# Who carries the current? Injection efficiency of a homojunction

**Student:** My junction has equal doping on both sides. By symmetry, shouldn't electrons and holes each carry half of the current?

**Lecturer:** Equal doping makes one factor equal. We must find the others. Fix the conventions first. The junction is one-dimensional, with an n side doped $N_d$ and a p side doped $N_a$, all dopants ionised. The voltage $V$ is positive when the p side is biased positive, and $q>0$ is the elementary charge. I call the n side the emitter. $J_n$ is $q$ times the electron flux from n to p, and $J_p$ is $q$ times the hole flux from p to n. Both are positive in forward bias, and both add to the conventional current from p to n.

**Student:** At which position do you evaluate them?

**Lecturer:** At the depletion edges. We assume a steady state with no generation or recombination inside the depletion region, so each current is constant across it. The total is then $J_n+J_p$, and the electron injection efficiency is

$$\gamma=\frac{J_n}{J_n+J_p}.$$

Further premises: in the neutral layers minority carriers move by diffusion alone, with constant diffusion coefficients and lifetimes. Injection is low, Boltzmann statistics hold, and the outer contacts are ohmic, meaning that the excess carrier density vanishes there.

## Problem 1: How fast does a layer draw carriers in?

**Lecturer:** A neutral layer runs from the depletion edge at $x=0$ to an ohmic contact at $x=W$. The excess minority density at the edge is $\Delta_0$. Find the particle flux entering the layer, for diffusion coefficient $D$ and lifetime $\tau$.

**Student (solution):** Diffusion balances recombination:

$$D\frac{d^2\Delta}{dx^2}=\frac{\Delta}{\tau},\qquad L=\sqrt{D\tau}.$$

The solutions are combinations of $\sinh(x/L)$ and $\cosh(x/L)$. The one equal to $\Delta_0$ at the edge and zero at the contact is

$$\Delta(x)=\Delta_0\,\frac{\sinh[(W-x)/L]}{\sinh(W/L)}.$$

The entering flux is $-D\,\Delta'(0)$, so

$$\Phi=\frac{D\Delta_0}{L}\coth\frac{W}{L}=\frac{D\Delta_0}{L^*},\qquad L^*=L\tanh\frac{W}{L}.$$

**Lecturer:** What does $L^*$ become in the two limits?

**Student:** For $W\ll L$, $\tanh(W/L)\to W/L$ and $L^*\to W$. For $W\gg L$, the hyperbolic tangent tends to 1 and $L^*\to L$. But I object to using the flux at the edge. Some carriers recombine before the contact. Shouldn't they be subtracted?

**Lecturer:** Do the bookkeeping. The flux reaching the contact is

$$-D\Delta'(W)=\frac{D\Delta_0}{L\sinh(W/L)},$$

and the recombination per unit area is

$$\frac1\tau\int_0^W\Delta\,dx=\frac{D\Delta_0}{L}\,\frac{\cosh(W/L)-1}{\sinh(W/L)}.$$

Their sum is $\Phi$. A carrier that recombines has still crossed the junction, so it counts in $\gamma$. The fraction that survives to the contact, $1/\cosh(W/L)$, is a separate quantity.

## Problem 2: What sets the density at the edge?

**Lecturer:** Let $n_{ie,p}$ and $n_{ie,n}$ be the effective intrinsic densities of the p and n sides: in equilibrium the product of electron and hole densities is $n_{ie}^2$ on each side. Find the excess minority densities at the two depletion edges under bias $V$.

**Student (solution):** With Boltzmann statistics, the separation of the quasi-Fermi levels multiplies the equilibrium product:

$$np=n_{ie}^2\exp\!\left(\frac{E_{Fn}-E_{Fp}}{k_BT}\right).$$

I need the separation at the edges.

**Lecturer:** Take both quasi-Fermi levels as flat across the depletion region, and neglect any voltage drop in the neutral layers and at the contacts. Those are premises of the ideal diode.

**Student:** Then the separation is $qV$ at both edges. With $V_T=k_BT/q$, the product there is $n_{ie}^2e^{V/V_T}$. Low injection keeps the majority density at the doping level. Dividing by it and subtracting the equilibrium value gives

$$\Delta n_0=\frac{n_{ie,p}^2}{N_a}\left(e^{V/V_T}-1\right),\qquad
\Delta p_0=\frac{n_{ie,n}^2}{N_d}\left(e^{V/V_T}-1\right).$$

So electrons injected into the p side are governed by the doping of the p side? I expected the emitter doping to control how many electrons it emits.

**Lecturer:** The emitter doping enters through the competing current. Raising $N_d$ at fixed $n_{ie,n}$ lowers $\Delta p_0$, hence the holes going the other way. It leaves $\Delta n_0$ alone.

## Problem 3: Put the two currents together

**Lecturer:** The p layer has neutral width $W_p$ and electron parameters $D_n$, $L_n$. The n layer has neutral width $W_n$ and hole parameters $D_p$, $L_p$. Find $\gamma$.

**Student (solution):** Problem 1 applies to each layer, with its coordinate pointing away from the junction:

$$J_n=\frac{qD_n}{L_n^*}\frac{n_{ie,p}^2}{N_a}\left(e^{V/V_T}-1\right),\qquad
J_p=\frac{qD_p}{L_p^*}\frac{n_{ie,n}^2}{N_d}\left(e^{V/V_T}-1\right),$$

where

$$L_n^*=L_n\tanh\frac{W_p}{L_n},\qquad L_p^*=L_p\tanh\frac{W_n}{L_p}.$$

For $V\neq0$ the bias factor cancels in the ratio $r=J_p/J_n$:

$$\boxed{\;\gamma=\frac{1}{1+r},\qquad r=\frac{D_pN_aL_n^*}{D_nN_dL_p^*}\,\frac{n_{ie,n}^2}{n_{ie,p}^2}\;}$$

**Lecturer:** Why did you exclude $V=0$?

**Student:** Both currents vanish there and the fraction reads $0/0$. At fixed widths the value is the same on either side of zero, so $\gamma$ has a limit. But isn't this a formula for an n⁺p diode? Mine is symmetric.

**Lecturer:** Search the derivation for a step that needs $N_d\gg N_a$.

**Student:** There is none. Strong emitter doping makes $r$ small when the other factors are held fixed, but the formula holds for any doping ratio that meets the premises.

**Lecturer:** Good. Note the phrase "at fixed widths". We shall come back to it in Problem 6.

## Problem 4: When the two gaps differ slightly

**Lecturer:** Suppose doping narrows the gap by $\delta_n$ on the n side and $\delta_p$ on the p side, while the effective densities of states $N_c$ and $N_v$ stay the same on both sides. What happens to $r$?

**Student (solution):** On a side whose gap is narrowed by $\delta$,

$$n_{ie}^2=N_cN_v\exp\!\left(-\frac{E_g-\delta}{k_BT}\right).$$

Taking the quotient removes $N_cN_v$ and $E_g$:

$$\frac{n_{ie,n}^2}{n_{ie,p}^2}=\exp\!\left(\frac{\delta_n-\delta_p}{k_BT}\right).$$

A narrower gap in the emitter increases $r$ and lowers $\gamma$. That seems backwards. Doesn't a smaller gap give the emitter more carriers to inject?

**Lecturer:** Which carriers? Its electron density is pinned at $N_d$. The smaller gap raises its equilibrium hole density, $n_{ie,n}^2/N_d$, and with it the hole current into the emitter.

**Student:** And in a symmetrically doped junction the factor is 1?

**Lecturer:** If the two shifts are equal. Equality of $N_a$ and $N_d$ does not by itself supply that equality, so we must state it as a premise.

## Problem 5: Equal doping, unequal mobilities

**Lecturer:** Set $N_a=N_d$, $n_{ie,n}=n_{ie,p}$, equal minority lifetimes $\tau$ and equal neutral widths $W_n=W_p=W$. Let the mobility ratio be $b=\mu_n/\mu_p>1$, where each mobility is that of the minority carrier in its layer. Between which bounds does $\gamma$ lie?

**Student:** The currents should simply divide as the mobilities do, so $r=1/b$.

**Lecturer:** Test that against the formula.

**Student (solution):** The Einstein relation $D=\mu V_T$ gives $D_n/D_p=b$. Since $L=\sqrt{D\tau}$, it also gives $L_n/L_p=\sqrt b$. With $w=W/L_p$,

$$r=\frac1b\,\frac{L_n\tanh(W/L_n)}{L_p\tanh(W/L_p)}=\frac{1}{\sqrt b}\,\frac{\tanh(w/\sqrt b)}{\tanh w}.$$

For thin layers, $w\to0$, this tends to $1/b$, as I claimed. For thick layers, $w\to\infty$, it tends to $1/\sqrt b$, so my claim fails there.

**Lecturer:** Where did the missing factor $\sqrt b$ go?

**Student:** Into the diffusion length. In a thick layer the faster carrier spreads its profile over a longer distance, so its gradient is shallower. In a thin layer the contact fixes the same distance for both carriers.

**Lecturer:** You have two limits. Are they bounds?

**Student:** I need monotonicity. Differentiating the logarithm,

$$\frac{d\ln r}{dw}=\frac{2}{\sqrt b\,\sinh(2w/\sqrt b)}-\frac{2}{\sinh 2w}.$$

The power series of $\sqrt b\,\sinh(2w/\sqrt b)$ has the terms of $\sinh2w$ divided by $b^k$, with $k=0,1,2,\dots$. For $b>1$ it is therefore smaller than $\sinh2w$, and the derivative is positive. So $r$ rises steadily with $w$, and

$$\frac{\sqrt b}{1+\sqrt b}<\gamma<\frac{b}{1+b}$$

for every finite $W>0$.

**Lecturer:** And your opening claim of one half?

**Student:** It would need $b=1$ under these premises. For $b>1$ the lower bound already exceeds $1/2$.

## Problem 6: Is the efficiency really independent of bias?

**Student:** The exponentials cancelled. Why ask again?

**Lecturer:** Because $W_n$ and $W_p$ are measured from the depletion edges, and those edges move. Let the n and p layers have fixed thicknesses $d_n$ and $d_p$ from the metallurgical junction to the contacts. For equal doping $N$ and equal $n_{ie}=n_i$, find the neutral widths in the depletion approximation.

**Student (solution):** Charge neutrality gives equal depletion depths $x_d$ on the two sides. With permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, the field magnitude falls linearly from $qNx_d/\varepsilon$ at the junction to zero at each edge. The area under this triangle is the voltage across the depletion region:

$$\frac{qNx_d^2}{\varepsilon}=V_{bi}-V,\qquad x_d=\sqrt{\frac{\varepsilon(V_{bi}-V)}{qN}}.$$

In equilibrium the electron density falls from $N$ on the n side to $n_i^2/N$ on the p side. The Boltzmann factor $e^{-V_{bi}/V_T}$ connects them, so

$$V_{bi}=2V_T\ln\frac{N}{n_i}.$$

The neutral widths are

$$W_n=d_n-x_d,\qquad W_p=d_p-x_d,$$

for $V<V_{bi}$ and $x_d$ smaller than both thicknesses.

**Lecturer:** Now state the bias independence properly.

**Student:** The injection factor $e^{V/V_T}-1$ cancels. What remains is a dependence through $L_n^*/L_p^*$. It vanishes when the widths are held fixed, and also in the limit where both layers are much thicker than their diffusion lengths, because then $L^*\to L$.

**Lecturer:** There is a third case. Let both layers be thin compared with their diffusion lengths, with $d_n=d_p$.

**Student:** Then $L_n^*/L_p^*\to W_p/W_n=1$. Both edges move, but the ratio stays put.

## Problem 7: The symmetrically doped GaAs junction

**Lecturer:** Take GaAs at 300 K with $N_a=N_d=N$ equal to 5 × 10¹⁶ cm⁻³. The compiled band gap is 1.42 eV (Wing 2021) and the compiled static dielectric constant is 12.87 (Rakita 2019). The rest defines a model. Its assumed minority mobilities are 5000 cm²/(V s) for electrons and 250 cm²/(V s) for holes, and the assumed lifetime of both is 5 × 10⁻⁹ s. The assumed effective densities of states are $N_c$ = 4 × 10¹⁷ cm⁻³ and $N_v$ = 9 × 10¹⁸ cm⁻³. Gap narrowing is set to zero on both sides for now.

Evaluate $\gamma$ at 0.6 V and 1.0 V for four structures:

- A: both layers 50 µm thick.
- B: both layers 1.0 µm thick.
- C: n layer 0.30 µm, p layer 3.0 µm.
- D: n layer 3.0 µm, p layer 0.30 µm.

**Student (solution):** The mobility ratio is $b$ = 20. The Einstein relation and the lifetime give

| | electrons in the p layer | holes in the n layer |
|---|---|---|
| $D$ (cm²/s) | 129 | 6.46 |
| $L$ (µm) | 8.04 | 1.80 |

From $n_i=\sqrt{N_cN_v}\,e^{-E_g/(2k_BT)}$ I get $n_i$ = 2.24 × 10⁶ cm⁻³, and hence $V_{bi}$ = 1.23 V. The depletion depth per side is 94.8 nm at the lower bias and 57.4 nm at the higher one.

**Lecturer:** Check low injection before you continue.

**Student:** At the higher bias the edge excess is 6.33 × 10¹² cm⁻³, less than a thousandth of the doping. It is the same on both sides, because $N$ and $n_i$ are. Both biases lie below $V_{bi}$, and the depletion depths are smaller than the thinnest layer.

With equal doping and equal $n_i$, the ratio is

$$r=\frac{\mu_p}{\mu_n}\,\frac{L_n\tanh[(d_p-x_d)/L_n]}{L_p\tanh[(d_n-x_d)/L_p]}.$$

The efficiencies $\gamma=1/(1+r)$ are:

| Structure | $\gamma$ at 0.6 V | $\gamma$ at 1.0 V |
|---|---|---|
| A, both thick | 0.817 | 0.817 |
| B, both thin | 0.949 | 0.949 |
| C, thin n layer | 0.595 | 0.631 |
| D, thin p layer | 0.994 | 0.993 |

The bounds of Problem 5 are 0.817 for thick layers and 0.952 for thin ones. A sits at the first to the printed precision, and B lies between them. But C is below the lower bound and D is above the upper one. Have I made a mistake?

**Lecturer:** Which premise of Problem 5 do C and D break?

**Student:** Equal widths. In C the contact on the n layer is close to the junction, so $L_p^*$ is short and the hole gradient is steep. That helps the holes and cancels much of the electrons' mobility advantage. In D the close contact helps the electrons instead.

**Lecturer:** And the bias dependence in C?

**Student:** Between the two biases each neutral layer widens by the same 37.4 nm. That raises $L_p^*$ by a factor of 1.18 and $L_n^*$ by a factor of 1.01. Since $r\propto L_n^*/L_p^*$, it falls and $\gamma$ rises. In D the thin layer is on the other side, and $\gamma$ falls.

The bias $V$ is varied in the plot of $\gamma$ for the four structures, with the layer thicknesses, the doping $N$ = 5 × 10¹⁶ cm⁻³ and the temperature of 300 K held fixed. A and B stay nearly flat and D falls only slightly, while C climbs clearly and crosses one half under reverse bias.

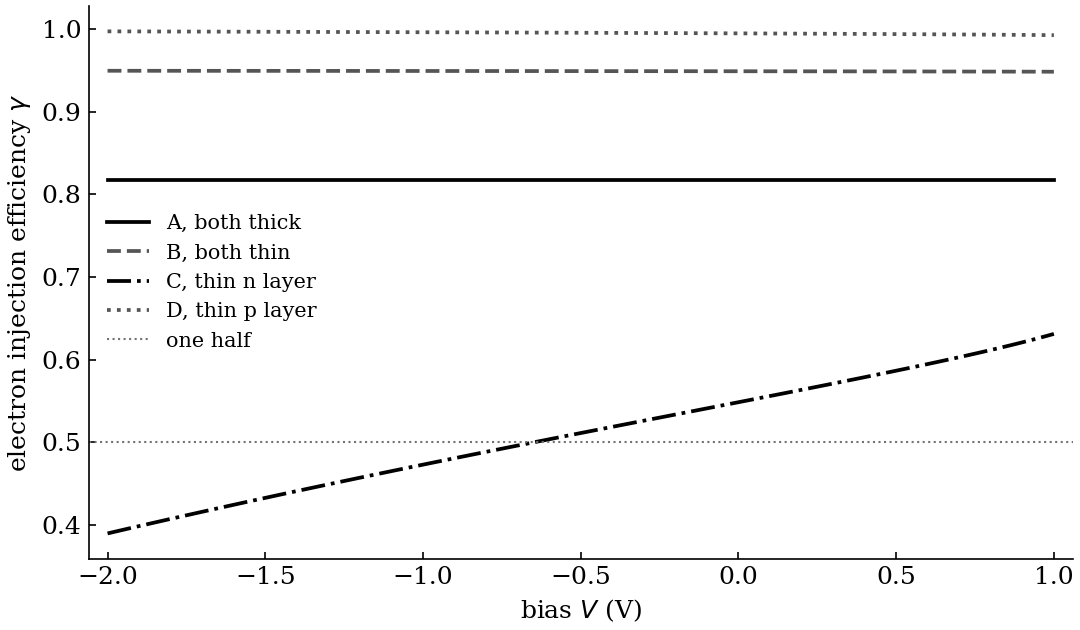

**Lecturer:** One last challenge. In the thick-layer limit, how much more gap narrowing on the n side than on the p side would give your original answer, one half?

**Student:** I need $r=1$. With the factor from Problem 4,

$$\frac{1}{\sqrt b}\exp\!\left(\frac{\delta_n-\delta_p}{k_BT}\right)=1,\qquad
\delta_n-\delta_p=\frac{k_BT}{2}\ln b.$$

For the model this is 38.7 meV. So equal doping gives half and half when the remaining factors happen to compensate each other.

**Lecturer:** Then state what decides the split.

**Student:** The ratio $r$ does: diffusion coefficients, dopings, effective lengths and effective intrinsic densities, each compared across the junction. For thick GaAs layers with the assumed mobilities and equal lifetimes, and without gap narrowing, electrons carry a fraction 0.817 of the current across the junction. With the closer contacts of structures B, C and D the fraction is different, even though the doping stays symmetric.